# How much silicon does it cost to evaporate antimony?

Recycled heavily doped silicon is melted under vacuum so that its antimony evaporates. Silicon evaporates too. We derive the silicon loss needed for a given purification and then change one condition at a time. At each **Predict**, settle on a sign and a size before reading on.

## The model

The melt contains $n$ silicon atoms and $n_i$ antimony atoms, so the impurity fraction is $x=n_i/(n+n_i)$. A subscript 0 marks starting values. The premises are:

- The melt is well mixed, and its temperature $T$ and free surface area $A$ stay constant during a run.
- Antimony is a trace, $x\ll1$.
- Both elements leave as single atoms, with evaporation coefficients of one, and no atom returns.
- The equilibrium partial pressures are $(1-x)p_{\rm Si}$ for silicon and $g\,x\,p_i$ for antimony. Here $p_{\rm Si}$ and $p_i$ are the pressures of the atoms over the pure liquids, and $g$ is a Raoultian activity coefficient independent of $x$.

With atomic masses $M_{\rm Si}$ and $M_i$, the Hertz–Knudsen law gives the numbers of atoms leaving per unit area and time:

$$J_{\rm Si}=\frac{(1-x)\,p_{\rm Si}}{\sqrt{2\pi M_{\rm Si}k_BT}},\qquad J_i=\frac{g\,x\,p_i}{\sqrt{2\pi M_ik_BT}}.$$

**Predict.** The area and the time cancel when one loss rate is divided by the other. What relation between $n_i$ and $n$ remains?

Since $x/(1-x)=n_i/n$,

$$\frac{dn_i}{dn}=\frac{J_i}{J_{\rm Si}}=a\,\frac{n_i}{n},\qquad a=\frac{g\,p_i}{p_{\rm Si}}\sqrt{\frac{M_{\rm Si}}{M_i}}. \tag{1}$$

At constant $a$ this integrates to $n_i/n_{i0}=(n/n_0)^a$. For a trace, $x=n_i/n$, and therefore

$$\frac{x}{x_0}=\left(\frac{n}{n_0}\right)^{a-1}. \tag{2}$$

The $-1$ comes from the shrinking amount of silicon in which the impurity is dissolved. For $a>1$, a purification by the factor $r=x_0/x$ costs the fraction

$$f=1-\frac{n}{n_0}=1-r^{-1/(a-1)}\approx\frac{\ln r}{a}. \tag{3}$$

The last form holds for $a\gg1$ and $a\gg\ln r$. We use it to predict and the full form to calculate.

For $x\ll1$ the silicon flux is the constant $J=p_{\rm Si}/\sqrt{2\pi M_{\rm Si}k_BT}$, so the run lasts

$$t=\frac{n_0f}{AJ}\approx\frac{n_0\ln r}{A}\,\frac{\sqrt{2\pi M_ik_BT}}{g\,p_i}. \tag{4}$$

## The reference run

Take 100 kg of melt with a surface of 0.2 m² at 1750 K. The antimony fraction starts at 2 × 10⁻⁵ and must fall by a factor of 1000. The atomic masses are 28.085 amu for silicon and 121.76 amu for antimony.

Assume the model parameters $p_{\rm Si}$ = 0.1 Pa, $p_i$ = 2000 Pa and $g$ = 5. All numerical results below belong to this model melt.

Equation (1) gives $a$ = 4.80 × 10⁴. The loss is $f$ = 144 ppm, or 14.4 g of silicon, and the run lasts 1300 s.

## Change 1: more heavily doped scrap

**Predict.** The scrap holds ten times as much antimony, and the final fraction must stay the same. Does the loss grow tenfold?

By Eq. (3) the loss follows $\ln r$, so each decade of purification costs about the same amount of silicon. Four decades are now needed instead of three, and the loss should rise by about one third.

The calculation gives 192 ppm, which is 1.33 times the reference loss. By Eq. (4) the time grows by the same factor.

## Change 2: a wider crucible

**Predict.** The surface area is doubled at the same melt mass. Is silicon saved?

Both loss rates double, and their ratio in Eq. (1) is unchanged. The loss stays at 144 ppm, while the time halves to 649 s.

## Change 3: a smaller activity coefficient

**Predict.** The melt binds antimony more strongly, so that $g$ is halved. What happens to the loss and the time?

The antimony flux at a given $x$ halves and the silicon flux stays the same. Hence $a$ halves, and both loss and time should about double. The calculation gives 288 ppm and 2590 s.

**Predict.** Can this inverse proportionality continue as $g$ keeps falling?

It cannot, because $f$ is bounded by 1. At $a=2$, Eq. (2) reads $x/x_0=n/n_0$, and the reference purification costs 99.9 % of the silicon. At $a=1$ the vapour has the composition of the melt and $x$ stays fixed. For $a<1$ evaporation enriches the melt in the impurity.

## Change 4: a hotter melt

Assume $p_{\rm Si}\propto e^{-H_{\rm Si}/k_BT}$ and $g\,p_i\propto e^{-H_i/k_BT}$, with assumed constant enthalpies of evaporation from the melt of $H_{\rm Si}$ = 4 eV and $H_i$ = 2 eV per atom.

**Predict.** The run is made 100 K hotter, at $T'$. Antimony now leaves faster. Does the silicon loss fall?

The pressure with the larger enthalpy rises by the larger factor, and in this model that is silicon's. So $a$ falls and the loss rises. The time, by Eq. (4), follows $\sqrt T/(g\,p_i)$. With primes marking the hotter run and $b=(1/T-1/T')/k_B$,

$$\frac{f'}{f}\approx e^{(H_{\rm Si}-H_i)b},\qquad \frac{t'}{t}\approx\sqrt{\frac{T'}{T}}\;e^{-H_ib}. \tag{5}$$

These factors are 2.05 and 0.502: about twice the loss in about half the time. The full calculation gives $a$ = 2.35 × 10⁴, a loss of 295 ppm and a time of 651 s. For $H_i>H_{\rm Si}$ the response of the loss would have the opposite sign.

## Change 5: weaker stirring

Return to the reference temperature, and let an unstirred film of thickness $\delta$ cover the well-mixed bulk. Take the film to be in a steady state and to hold a small share of the melt. Assume $\delta$ = 0.1 mm, an antimony diffusivity $D$ = 10⁻⁸ m²/s and a number density of the melt $c$ = 5 × 10²⁸ m⁻³.

**Predict.** Is the surface richer or poorer in antimony than the bulk, and which way does the loss move?

For $a>1$ evaporation depletes the surface. Less antimony then leaves with each silicon atom, so the loss must rise.

To find the size, let $y(z)$ be the antimony fraction at depth $z$ below the receding surface, with $y(0)=x_s$. To first order in the impurity fraction, drift and diffusion toward the surface together supply the evaporating flux:

$$J\,y+cD\,\frac{dy}{dz}=aJx_s.$$

The solution is

$$y(z)=x_s\left[a-(a-1)e^{-Pz/\delta}\right],\qquad P=\frac{J\delta}{cD}.$$

Setting $y(\delta)=x$ turns the evaporating flux into $a_{\rm eff}Jx$, where

$$\frac1{a_{\rm eff}}=1-\left(1-\frac1a\right)e^{-P}\approx\frac1a+P. \tag{6}$$

The last form needs $P\ll1$ and $a\gg1$. Because $a_{\rm eff}$ is constant, Eqs. (2) and (3) hold with $a_{\rm eff}$ in place of $a$, and $t=n_0f/(AJ)$ as before.

**Predict.** Here $P$ = 2.38 × 10⁻⁴. Does so small a number matter?

It does, because Eq. (6) compares it with $1/a$. The loss should grow by the factor $1+aP$ = 12.4. The calculation gives $a_{\rm eff}$ = 3870, a loss of 1780 ppm and a time of 1.61 × 10⁴ s. The diffusion time $\delta^2/D$ = 1 s is much shorter than the depletion time $t/\ln r$ = 2330 s, consistent with the steady-state premise.

## Change 6: repeating two changes with the film present

**Predict.** With the film in place, halve $g$, or instead heat by 100 K with $\delta$, $D$ and $c$ held fixed. Is each response stronger or weaker than before?

Equations (3) and (6) split the loss and the time into a surface term and a film term:

$$f\approx\left(\frac1a+P\right)\ln r,\qquad t\approx\frac{n_0\ln r}{A}\left(\frac1{aJ}+\frac{\delta}{cD}\right).$$

The surface term has the share $w=1/(1+aP)$ = 0.0805 of each sum. Halving $g$ doubles that term and leaves the film term alone. The loss should grow by the factor $1+w$, a much weaker response than the doubling in Change 3.

Heating multiplies $P$ by $J'/J=\sqrt{T/T'}\,e^{H_{\rm Si}b}$ = 4.08, so

$$\frac{f'}{f}\approx w\,e^{(H_{\rm Si}-H_i)b}+(1-w)\frac{J'}{J}.$$

This response is stronger than in Change 4. The film term of the time does not change, so little time is saved. The calculation gives 6970 ppm and 1.54 × 10⁴ s.

## Predictions against calculations

The first five rows are ratios to the reference run. The last two are ratios to the run of Change 5.

| Change | Loss ratio, predicted | Loss ratio, calculated | Time ratio, calculated |
|---|---|---|---|
| Tenfold starting antimony | 4/3 | 1.333 | 1.333 |
| Area doubled | 1 | 1 | 1/2 |
| $g$ halved | 2 | 2.000 | 2.000 |
| Hotter melt | 2.048 | 2.048 | 0.5020 |
| Film added | 12.42 | 12.41 | 12.41 |
| With film, $g$ halved | 1.081 | 1.080 | 1.080 |
| With film, hotter melt | 3.916 | 3.907 | 0.9578 |

In the well-mixed model melt, heating about halves the time and about doubles the silicon loss. With the film, the same heating nearly quadruples the loss and shortens the run by less than a tenth.

The split of the loss into a surface term and a film term in Change 6 shows up when the full loss from Eqs. (3) and (6) is plotted against $\delta$, at $r$ = 1000 and fixed $D$ and $c$, for the reference melt, for $g$ halved and for a melt 100 K hotter. In films much thinner than 0.0088 mm, where $aP=1$ for the reference melt, the loss hardly depends on $\delta$ and either change about doubles it. In much thicker films the loss grows nearly in proportion to $\delta$, halving $g$ makes almost no difference, and heating raises the loss about fourfold.

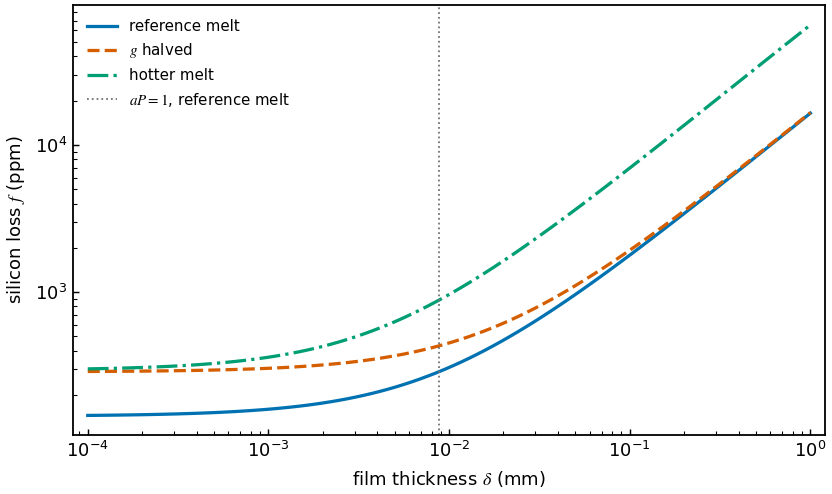

